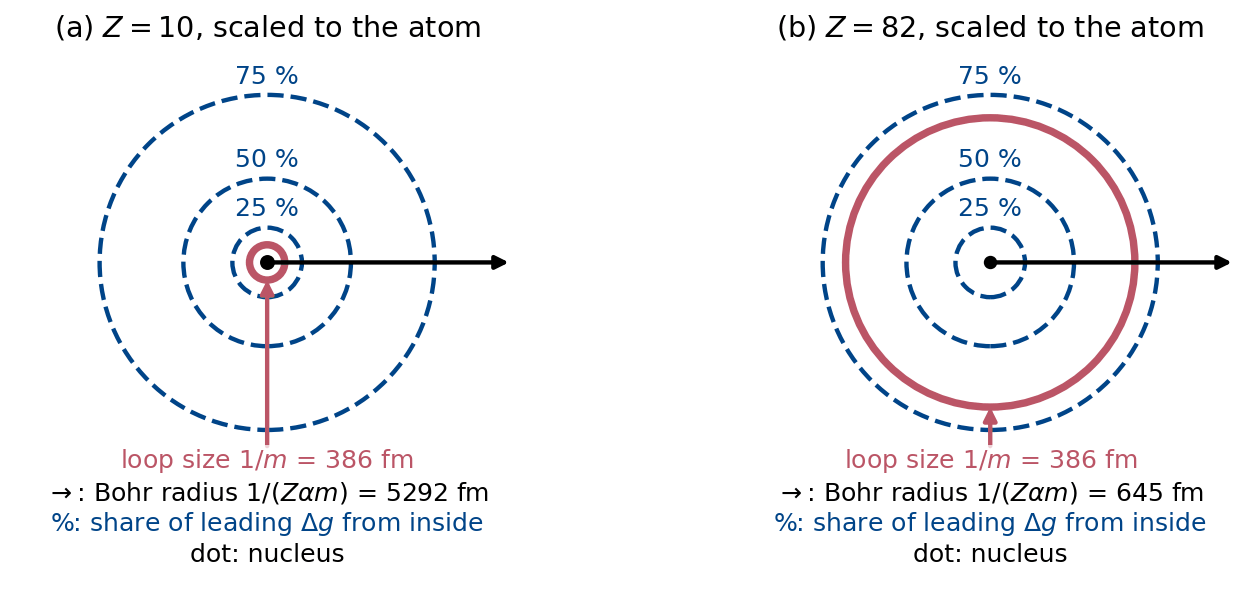

**1. Both panels are scaled to the atom. Why is the red circle so much larger in (b)?**

The drawing compares a hydrogen-like ion in its 1S state with the virtual electron–positron loop that shifts its $g$ factor in a magnetic field. The loop size is set by the electron mass $m$ alone, while the atom shrinks as $1/Z$, with $Z$ the nuclear charge number. The red radius divided by the black arrow is therefore $Z\alpha$, where $\alpha\approx1/137$.

**2. The leading formula replaces the loop by a point magnetic dipole at the nucleus. Where does this hold?**

The replacement fails within about the red circle, and the dashed rings show how much of the leading shift arises there. In (a) it is well under a quarter. In (b) red has passed the middle ring, so most of the supposed shift comes from where the dipole form is wrong. Lead needs a calculation with the nuclear field treated exactly.

**3. At which $Z$ would red lie on the middle ring?**

The dashed rings stay put when $Z$ changes. Measure the middle one as a fraction of the arrow and multiply by 137: the answer is a little below 50. The same step for the innermost ring gives about 20.

**4. You need $g$ to $10^{-10}$. When does the loop matter, and when is the leading formula enough?**

The formula, $\Delta g=\frac{7}{216}\alpha(Z\alpha)^5$, gives $4.9\times10^{-10}$ at $Z=10$. The fifth power makes the term negligible for hydrogen ($5\times10^{-15}$) and brings it to the target near $Z=7$.

Close to the nucleus, the enclosed share grows almost in proportion to radius. In (a) red has about half the radius of the 25 % ring, so roughly an eighth of $\Delta g$, $6\times10^{-11}$, is in doubt: marginal. At $Z=20$ a quarter of $1.6\times10^{-8}$ is in doubt, forty times the target. These are orders of magnitude, not error bars, since the dipole form also needs corrections outside the red circle.